\section{The strip and its premises}

A surface that collects a net current from a plasma and conducts it to a grounded base carries a potential that varies along its length. We derive this potential for a uniform strip in the steady state, turn it into an upper limit on the sheet resistance, and apply the limit to the wall of an etch mask.

The strip is a flat rectangle of length $L$ and width $W$. The coordinate $x$ runs along its length from the foot at $x=0$ to the tip at $x=L$. For a mask wall, $x$ is the height above the base of the mask, and $W$ is measured horizontally along the wall. Three quantities describe the state of the strip: the potential $V$, the charge per unit area $\sigma$, and the sheet current $K$. The sheet current is the current that crosses a line of constant $x$, divided by the width, and is measured in amperes per metre. Currents are conventional currents, $K$ is positive when it flows toward the tip, and the equations are in SI units.

The derivation rests on five premises.

\begin{description}
\item[P1. One dimension.] No quantity varies across the width of the strip, and no current leaves through its two side edges.

\item[P2. Ohmic conduction.] The sheet current is proportional to the electric field $E_x=-dV/dx$ along the strip:
\begin{equation}
K=\frac{E_x}{R_s}=-\frac{1}{R_s}\,\frac{dV}{dx}.
\label{eq:ohm}
\end{equation}
The sheet resistance $R_s$ is a positive constant, independent of position, field and time.

\item[P3. Uniform net supply.] The exposed face receives the net current density
\begin{equation}
J=J_{+}-J_{-}.
\label{eq:net}
\end{equation}
Here $J_{+}$ is the magnitude of the current density from the processes that add positive charge, such as the arrival of positive ions and the emission of electrons. Likewise $J_{-}$ is the magnitude from the processes that add negative charge, such as the arrival of electrons. Both are counted per unit area of the strip itself, which for a vertical wall is sidewall area. The difference $J$ may have either sign and is independent of $x$, of time and of $V$. No current passes through the back face.

\item[P4. One grounded end, one insulated end.] The foot is in contact, without resistance, with a conductor that we call ground and from which all potentials are measured. No current crosses the tip. Thus
\begin{equation}
V(0)=0,\qquad K(L)=0.
\label{eq:bc}
\end{equation}

\item[P5. Steady state.] The charge per unit area does not change with time at any point.
\end{description}

The meaning of $R_s$ follows from P2. If a constant current $KW$ is passed through a piece of the strip of length $\ell$, Eq.~\eqref{eq:ohm} gives a voltage drop $R_sK\ell$. The resistance of the piece is the ratio of the two, $R_s\ell/W$. A square piece, with $\ell=W$, therefore has the resistance $R_s$ whatever its size. The unit of $R_s$ is the ohm, and we write ``ohms per square'' to distinguish it from the resistance of a particular piece.

\section{Charge conservation fixes the current}

Consider the element of the strip between $x$ and $x+\Delta x$, and denote time by $\tau$. The element holds the charge $\sigma W\Delta x$, where $\sigma$ is averaged over the element. Three currents change this charge. The current $WK(x)$ enters through the edge nearer the foot, the current $WK(x+\Delta x)$ leaves through the edge nearer the tip, and the plasma delivers $JW\Delta x$ through the exposed face. By P1 and P3 there is no further path, so conservation of charge reads
\begin{equation}
W\Delta x\,\frac{\partial\sigma}{\partial\tau}
=WK(x)-WK(x+\Delta x)+JW\Delta x .
\label{eq:element}
\end{equation}
Dividing by $W\Delta x$ and letting $\Delta x$ tend to zero gives the continuity equation of the strip,
\begin{equation}
\frac{\partial\sigma}{\partial\tau}+\frac{\partial K}{\partial x}=J .
\label{eq:continuity}
\end{equation}
By P5 the first term vanishes, and $K$ is a function of $x$ alone:
\begin{equation}
\frac{dK}{dx}=J .
\label{eq:steady}
\end{equation}
The sheet current is known at the tip, so we integrate from a general point $x$ to $L$. Because $J$ is constant, the result is $K(L)-K(x)=J(L-x)$. Inserting $K(L)=0$ from Eq.~\eqref{eq:bc} leaves
\begin{equation}
K(x)=-J\,(L-x).
\label{eq:K}
\end{equation}

For positive $J$ the sheet current is negative, which means that it flows toward the foot. Its magnitude at $x$ is the current per unit width collected on the whole part of the strip beyond $x$. It grows linearly from zero at the tip to $|J|L$ at the foot, where the entire collected current
\begin{equation}
I=JWL
\label{eq:I}
\end{equation}
passes into ground. Ohm's law has not been used in this section. The distribution of current is therefore the same for every value of $R_s$, and the sheet resistance determines how much voltage is needed to drive that current.

\section{Ohm's law fixes the potential}

Solving Eq.~\eqref{eq:ohm} for the potential gradient and inserting Eq.~\eqref{eq:K} gives
\begin{equation}
\frac{dV}{dx}=-R_sK(x)=JR_s\,(L-x).
\label{eq:gradient}
\end{equation}
The potential is known at the foot, so this time we integrate from $0$ to $x$. With $V(0)=0$ and the integration variable $u$,
\begin{equation}
V(x)=JR_s\int_0^x (L-u)\,du
=JR_s\left(Lx-\frac{x^2}{2}\right).
\label{eq:parabola}
\end{equation}
The potential is a parabola in $x$. Setting $x=L$ gives its value at the insulated end,
\begin{equation}
\boxed{\,V_L\equiv V(L)=\frac{JR_sL^2}{2}\,}
\label{eq:tip}
\end{equation}

The two first-order steps can be combined into one boundary-value problem. Differentiating Eq.~\eqref{eq:ohm} and using Eq.~\eqref{eq:steady} gives the differential equation, and Eq.~\eqref{eq:ohm} turns the condition $K(L)=0$ into a condition on the slope:
\begin{equation}
\frac{d^2V}{dx^2}=-JR_s,\qquad V(0)=0,\qquad
\left.\frac{dV}{dx}\right|_{x=L}=0 .
\label{eq:bvp}
\end{equation}
This problem has a unique solution. The difference of two solutions has zero second derivative and is therefore a straight line. That line has zero slope at the tip and zero value at the foot, so it vanishes everywhere.

To display the shape of the solution, we complete the square in Eq.~\eqref{eq:parabola} and use Eq.~\eqref{eq:tip}:
\begin{equation}
V(x)=V_L\left[1-\left(1-\frac{x}{L}\right)^{2}\right].
\label{eq:shape}
\end{equation}
The bracket rises monotonically from $0$ at the foot to $1$ at the tip. The potential thus has the sign of $J$ along the strip, and its magnitude is greatest at the insulated end, where the parabola has its vertex. At half the length the bracket equals $3/4$, so three quarters of the total voltage drops across the half of the strip nearer to ground.

The field along the strip follows from Eq.~\eqref{eq:gradient}:
\begin{equation}
E_x(x)=-JR_s\,(L-x),\qquad
|E_x(0)|=|J|R_sL=\frac{2|V_L|}{L}.
\label{eq:field}
\end{equation}
It is zero at the tip and strongest at the foot, where its magnitude is twice the average value $|V_L|/L$.

The factor $1/2$ in Eq.~\eqref{eq:tip} can be expressed in circuit terms. The end-to-end resistance of the strip is $R=R_sL/W$. Together with Eq.~\eqref{eq:I} this gives $IR=JR_sL^2$, and hence
\begin{equation}
V_L=\tfrac12\,IR .
\label{eq:lumped}
\end{equation}
If the whole current $I$ entered at the tip, it would cross the whole resistance and produce the voltage $IR$. With uniform collection the current falls linearly from $I$ at the foot to zero at the tip, so its average along the strip is $I/2$.

\subsection*{Power balance}

The solution can be checked against conservation of energy. The plasma deposits charge on an element $dx$ at the rate $JW\,dx$ and at the potential $V(x)$. The electrical power delivered to the strip is therefore
\begin{equation}
P_{\mathrm{in}}=W\int_0^L JV\,dx
=WJ^2R_s\left(\frac{L^3}{2}-\frac{L^3}{6}\right)
=\frac{WJ^2R_sL^3}{3}.
\label{eq:pin}
\end{equation}
The same element has the resistance $R_s\,dx/W$ and carries the current $WK$. By Joule's law the strip dissipates
\begin{equation}
P_{\mathrm{J}}=W\int_0^L R_sK^2\,dx
=WJ^2R_s\int_0^L (L-x)^2\,dx
=\frac{WJ^2R_sL^3}{3}.
\label{eq:pjoule}
\end{equation}
The two powers are equal, as they must be when the stored charge, and with it the stored energy, is constant.

\section{The limit on the sheet resistance}

Let $V_c>0$ be the charging voltage that the process is required to stay below, and demand $|V(x)|<V_c$ at every point of the strip. By Eq.~\eqref{eq:shape} the largest magnitude occurs at the tip, so the demand is equivalent to
\begin{equation}
\frac{|J|R_sL^2}{2}<V_c .
\label{eq:demand}
\end{equation}
For $J=0$ the strip stays at ground potential and the demand is met for any $R_s$. For $J\neq0$ we multiply by the positive quantity $2/(|J|L^2)$, which preserves the inequality, and obtain
\begin{equation}
\boxed{\,R_s<R_{s,\max}=\frac{2V_c}{|J|L^2}\,}
\label{eq:limit}
\end{equation}
Under premises P1 to P5 this condition is both necessary and sufficient. The absolute value makes it apply to positive and negative charging alike.

Three consequences follow from its form. First, the width is absent, because widening the strip raises the collected current and lowers the resistance by the same factor. Second, the permitted sheet resistance is inversely proportional to the net current density, so halving $|J|$ doubles it. Third, it falls as the inverse square of the length. One factor of $L$ comes from the collecting area and the other from the length of the conduction path, so a strip twice as long needs one quarter of the sheet resistance to reach the same tip potential.

When the sheet resistance is fixed and the length is to be chosen, Eq.~\eqref{eq:demand} is solved for $L$ instead:
\begin{equation}
L<L_{\max}=\sqrt{\frac{2V_c}{|J|R_s}} .
\label{eq:lmax}
\end{equation}

\section{Changing the supply and the end conditions}

\subsection*{A supply that varies along the strip}

We now replace the constant in P3 by a prescribed function $J(x)$ and keep the other premises. Equation~\eqref{eq:steady} still holds, because it is a local balance. The same two integrations give
\begin{equation}
K(u)=-\int_u^L J(s)\,ds,\qquad
V(x)=R_s\int_0^x du\int_u^L J(s)\,ds .
\label{eq:double}
\end{equation}
In the double integral $u$ is smaller than both $x$ and $s$. Reversing the order of integration, we find that for fixed $s$ the variable $u$ runs from $0$ to the smaller of the two. Hence
\begin{equation}
V(x)=R_s\int_0^L \min(x,s)\,J(s)\,ds,\qquad
V(L)=R_s\int_0^L s\,J(s)\,ds .
\label{eq:moment}
\end{equation}
Each contribution to the tip potential is weighted by the distance $s$ that its charge has to travel to ground. For example, the supply $J(s)=2\bar J s/L$ has the mean value $\bar J$ and is concentrated toward the tip. It gives $V(L)=\tfrac23\bar JR_sL^2$, which is $4/3$ of the value for a uniform supply of the same mean.

Equation~\eqref{eq:moment} also yields a bound. If $|J(s)|\le J_m$ along the strip, then, since the weight $\min(x,s)$ is not negative,
\begin{equation}
|V(x)|\le R_sJ_m\left[\int_0^x s\,ds+\int_x^L x\,ds\right]
=R_sJ_m\left(Lx-\frac{x^2}{2}\right)
\le\frac{J_mR_sL^2}{2}.
\label{eq:bound}
\end{equation}
Equation~\eqref{eq:limit} with $J_m$ in place of $|J|$ is therefore a sufficient condition for any such distribution, including one that changes sign.

\subsection*{Current into the tip and resistance at the foot}

Return to a uniform $J$ and change P4 instead. Let a current $K_t$ per unit width enter at the tip, and let the foot reach ground through a contact of resistance $r_c/W$. The end conditions become $K(L)=-K_t$ and $V(0)=-r_cK(0)$. Integrating Eq.~\eqref{eq:steady} from the tip gives $K(x)=-K_t-J(L-x)$, so the foot sits at the potential $r_c(JL+K_t)$. Integrating Eq.~\eqref{eq:ohm} from the foot to the tip then gives
\begin{equation}
V(L)=\frac{JR_sL^2}{2}+R_sK_tL+r_c\,(JL+K_t).
\label{eq:ends}
\end{equation}
The three terms are the parabolic result, the drop produced by the tip current as it crosses the full length, and the drop across the contact. For $J>0$ and $K_t\ge0$ none of them is negative. In that case, if the contact term reaches $V_c$ by itself, no reduction of $R_s$ can bring the tip below $V_c$.

\section{From the strip to a mask wall}

A wall that conducts through its bulk has a finite thickness, so its sheet resistance has to be derived. Take a wall of height $L$ and thickness $w=2t$, made of an ohmic material of uniform, isotropic resistivity $\rho$, with no variation along its horizontal length. It stands on a grounded conductor, its top is insulated, and each of its two side faces receives the uniform net current density $J$. Let $y$ be the distance from the mid-plane and $\phi(x,y)$ the potential inside the wall.

The current density in the wall is $-\nabla\phi/\rho$. In the steady state its divergence is zero, so $\phi$ obeys Laplace's equation,
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0 .
\label{eq:laplace}
\end{equation}
By symmetry no current crosses the mid-plane, and it suffices to treat the half wall $0\le y\le t$. At the face $y=t$ the supply flows inward, so the $y$ component of the current density there is $-J$. The boundary conditions are thus
\begin{equation}
\phi(0,y)=0,\qquad
\left.\frac{\partial\phi}{\partial x}\right|_{x=L}=0,\qquad
\left.\frac{\partial\phi}{\partial y}\right|_{y=0}=0,\qquad
\left.\frac{\partial\phi}{\partial y}\right|_{y=t}=\rho J .
\label{eq:wallbc}
\end{equation}

Define $V(x)$ as the average of $\phi$ over the thickness, and integrate Eq.~\eqref{eq:laplace} from $y=0$ to $y=t$. The first term becomes $t$ times the second derivative of $V$. The second term becomes the difference between the values of $\partial\phi/\partial y$ at the face and at the mid-plane, which is $\rho J$. Therefore
\begin{equation}
V(x)=\frac1t\int_0^t\phi\,dy,\qquad
\frac{d^2V}{dx^2}=-\frac{\rho J}{t}.
\label{eq:average}
\end{equation}
Averaging the first two conditions of Eq.~\eqref{eq:wallbc} shows that $V$ vanishes at the foot and has zero slope at the top. This is the problem of Eq.~\eqref{eq:bvp} with
\begin{equation}
R_s=\frac{\rho}{t}=\frac{2\rho}{w}.
\label{eq:rswall}
\end{equation}
By the uniqueness shown above, the thickness-averaged potential is the parabola of Eq.~\eqref{eq:parabola}, whatever the ratio of thickness to height. Each face drains through its own half of the wall, which accounts for the factor $2$. Substituting into Eqs.~\eqref{eq:tip} and \eqref{eq:limit} gives the result in terms of the resistivity:
\begin{equation}
V_L=\frac{J\rho L^2}{w},\qquad
\rho<\rho_{\max}=\frac{V_c\,w}{|J|L^2}.
\label{eq:rholimit}
\end{equation}

It remains to bound the difference between the local potential and its average. Take $J>0$; reversing the sign of $J$ reverses the sign of every potential. Write
\begin{equation}
\phi=V(x)+g(y)+\psi(x,y),\qquad
g(y)=\frac{\rho J}{t}\left(\frac{y^2}{2}-\frac{t^2}{6}\right).
\label{eq:split}
\end{equation}
The second derivative of $g$ is $\rho J/t$ and cancels that of $V$. The slope of $g$ is zero at the mid-plane and $\rho J$ at the face. The remainder $\psi$ therefore obeys Laplace's equation, has zero normal derivative on the top, the mid-plane and the face, and equals $-g(y)$ at the foot.

By the maximum principle, a harmonic function with zero normal derivative on those three sides takes its largest and smallest values on the fourth side, here the foot. The function $g$ ranges from $-\rho Jt/6$ to $\rho Jt/3$, so $\psi$ lies between $-\rho Jt/3$ and $\rho Jt/6$. Adding the two ranges gives, for either sign of $J$,
\begin{equation}
|\phi(x,y)-V(x)|\le\frac{\rho|J|t}{2}=|V_L|\left(\frac{t}{L}\right)^{2}.
\label{eq:thickness}
\end{equation}
The parabola thus describes the potential at every point of the wall, including its exposed faces, to within the fraction $(t/L)^2$ of the tip potential.

\section{Numerical illustration: an amorphous carbon mask wall}

Consider an amorphous carbon mask wall of height $L=3\,\mu\mathrm{m}$. Each side face receives a net positive current density $J=5\,\mathrm{mA/cm^2}$, which is $50\,\mathrm{A/m^2}$. We represent the wall by the model of the preceding section, with an assumed thickness $w=60\,\mathrm{nm}$, an assumed resistivity $\rho=300\,\Omega\,\mathrm{m}$ and an assumed charging limit $V_c=5\,\mathrm{V}$. The results belong to this model and are not measured properties of amorphous carbon.

The height and the supply enter the limit through the product $JL^2=0.450\,\mathrm{nA}$. Equation~\eqref{eq:limit} gives
\begin{equation}
R_{s,\max}=\frac{2\times 5\,\mathrm{V}}{0.450\,\mathrm{nA}}
=22.2\,\mathrm{G}\Omega\ \mbox{per square}.
\label{eq:numlimit}
\end{equation}
Each face drains through the half thickness $t=30\,\mathrm{nm}$, and by Eq.~\eqref{eq:rholimit} the corresponding limit on the resistivity is $\rho_{\max}=667\,\Omega\,\mathrm{m}$.

With the assumed resistivity, Eq.~\eqref{eq:rswall} gives $R_s=10\,\mathrm{G}\Omega$ per square, which is below the limit. The top of the wall reaches
\begin{equation}
V_L=\frac{JR_sL^2}{2}=2.25\,\mathrm{V}.
\label{eq:numtip}
\end{equation}
The table lists the potential from Eq.~\eqref{eq:parabola} and the magnitude of the sheet current in each half of the wall from Eq.~\eqref{eq:K}.

\begin{center}
\begin{tabular}{cccc}
\hline
$x/L$ & $x$ ($\mu$m) & $V$ (V) & $|K|$ (nA/$\mu$m) \\
\hline
$0$ & 0 & 0 & 0.150 \\
$1/4$ & 0.75 & 0.984 & 0.113 \\
$1/2$ & 1.50 & 1.69 & 0.0750 \\
$3/4$ & 2.25 & 2.11 & 0.0375 \\
$1$ & 3.00 & 2.25 & 0 \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:field} the thickness-averaged field at the foot has the magnitude $1.50\,\mathrm{V}/\mu\mathrm{m}$. By Eq.~\eqref{eq:thickness} the local potential differs from the parabola by no more than $0.225\,\mathrm{mV}$, so every point of the wall stays below $V_c$. If the top also collected the current density $J$, each half of the wall would receive $K_t=Jt$. Equation~\eqref{eq:ends} with $r_c=0$ would then add $45\,\mathrm{mV}$, the fraction $2t/L$ of $V_L$, and the averaged potential at the top would remain below $V_c$.

The model wall therefore meets the charging limit, with a tip potential of 45\,\% of $V_c$. At the same thickness, resistivity and net current density, Eq.~\eqref{eq:lmax} shows that the tip potential reaches $V_c$ at a height of $L_{\max}=4.47\,\mu\mathrm{m}$.

The potential rises steeply from the foot and levels off toward the top, as the figure shows by plotting the thickness average $V$ against $x/L$ for three wall heights at fixed $J=5\,\mathrm{mA/cm^2}$ and $R_s=10\,\mathrm{G}\Omega$ per square. The wall of height $3\,\mu\mathrm{m}$ stays below $V_c=5\,\mathrm{V}$ everywhere, and the wall of height $L_{\max}$ just reaches it at the top. Doubling the height from $3\,\mu\mathrm{m}$ to $6\,\mu\mathrm{m}$ quadruples the tip potential to $9\,\mathrm{V}$, and the curve then crosses the limit already in the lower half of the wall.

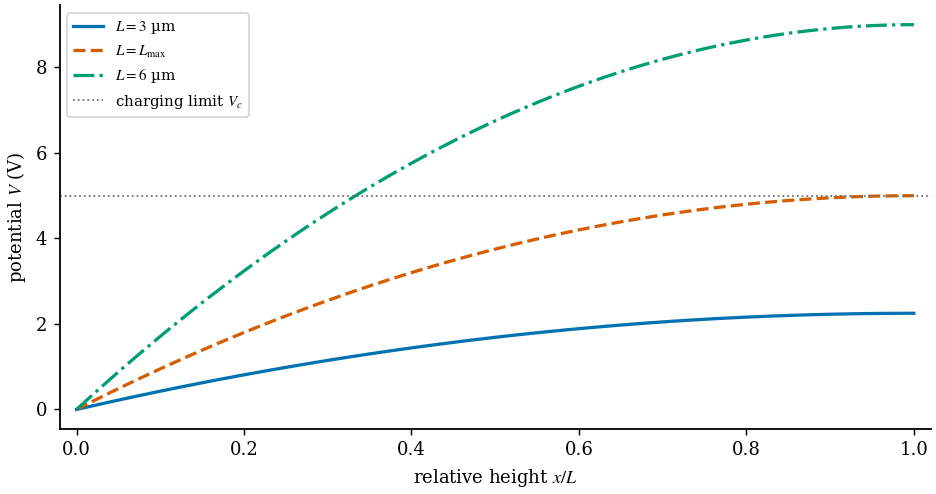

